Whether a correction is small depends on the energy it is compared with. Take electrons held by a gate against the oxide on a (100) silicon surface. In the simplest model the oxide is a hard wall, the silicon contains no fixed charge, and each electron feels only the average field of the others (the Hartree approximation). All $n_s$ electrons per unit area occupy one level, $E_0$, measured from the band edge at the wall. Far from the wall the potential flattens into a plateau, where unbound states begin.

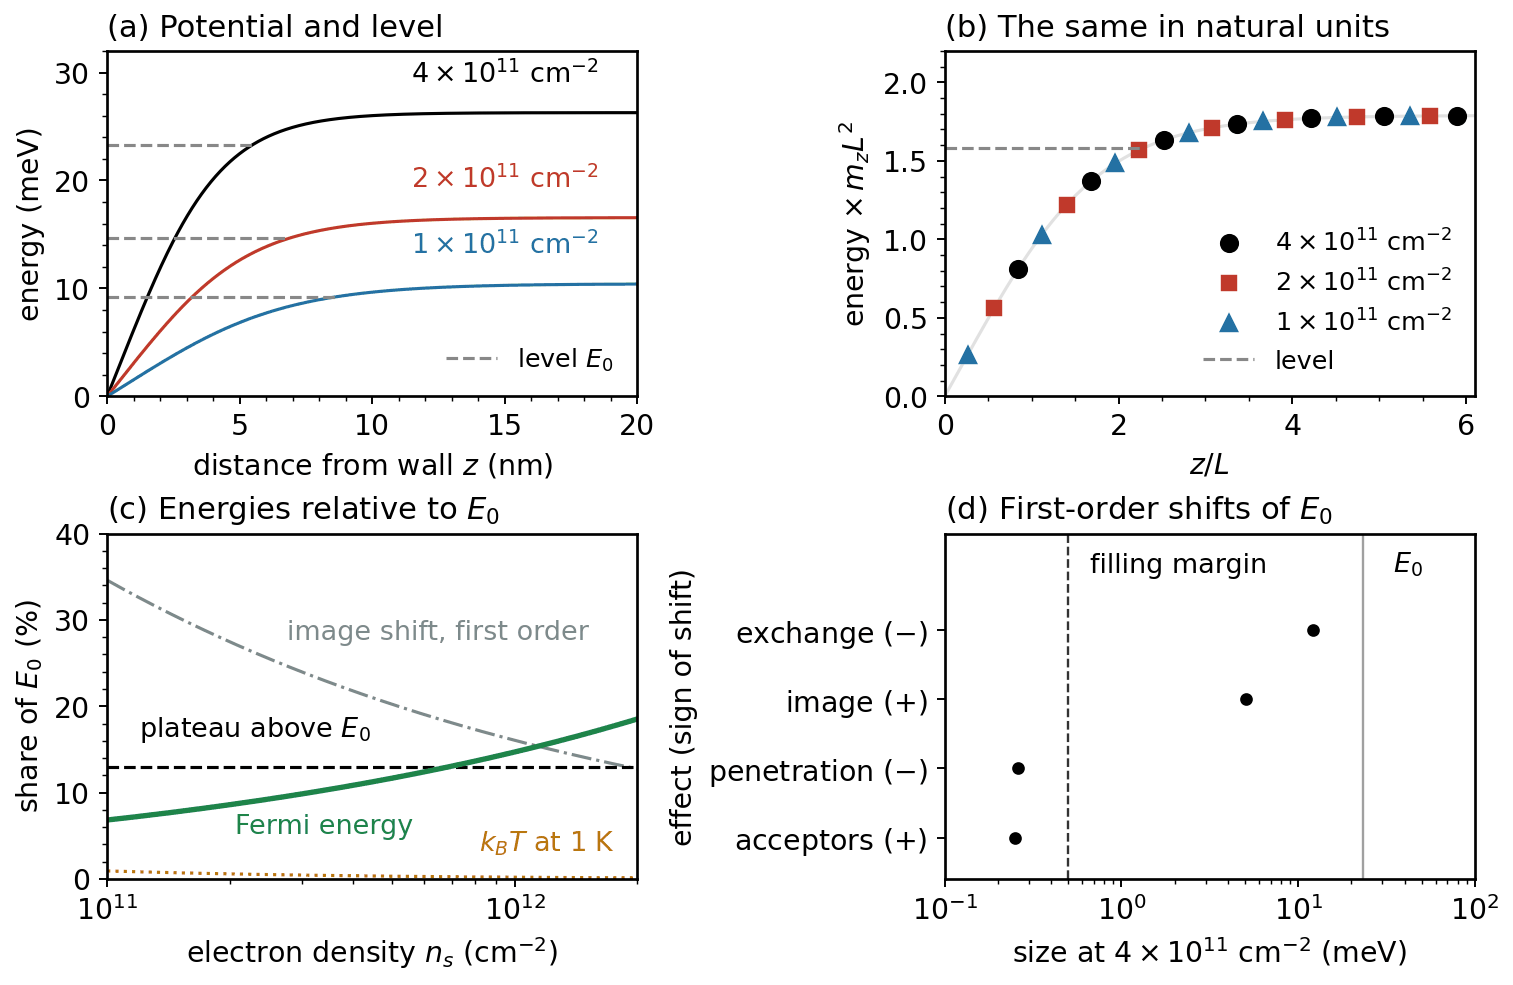

In panel (a) a denser layer sits in a deeper, narrower well. Panel (b) measures distance in units of a length $L\propto n_s^{-1/3}$ and energy in units proportional to $1/L^2$, and the three wells become one. The gap from level to plateau is therefore a fixed share of $E_0$, the black dashed line in panel (c).

The Fermi energy, which is the in-plane energy of the fastest electrons, grows as $n_s$, while $E_0$ grows only as $n_s^{2/3}$. Its share of $E_0$ thus rises as $n_s^{1/3}$. Where the green curve meets the dashed line, the level can take no more electrons; read off that density. It is the ceiling of the model.

Now follow the grey dash-dotted curve, the upward shift caused by image charges in a thick oxide. Its share falls with density, but it stays above the dashed line everywhere below the ceiling. At $4\times10^{11}$ cm$^{-2}$ the shift is about 5 meV, while panel (a) leaves only about 3 meV between level and plateau. Simply adding the shift would push the level out of its own well. So the image potential cannot be treated as a small correction here: the well and the level must be calculated again with it included.

Panel (d) ranks four shifts at this same density. Its two vertical lines are two standards of smallness: $E_0$ itself, and the filling margin of 0.5 meV, which is what remains between the Fermi level and the plateau.

- **Exchange and image** lie far to the right of the margin. Compare the exchange dot with the $E_0$ line, remembering that the axis is logarithmic: what fraction of $E_0$ is it?
- **Penetration into the oxide and residual acceptors** each change $E_0$ by about 1%, negligible for the level energy. Filling depends instead on the gap above the level. Penetration acts like a slightly displaced wall: level and plateau drop together, and the margin hardly changes. Acceptors tilt the plateau, which raises the next level and widens the margin to about 1.5 meV.

Temperature passes the first test easily: at 1 K, $k_BT$ stays below 1% of $E_0$ over the whole range of panel (c). The second test is stricter. With $k_BT=0.086$ meV at 1 K, the thermal energy equals the 0.5 meV margin at $0.5/0.086\approx6$ K.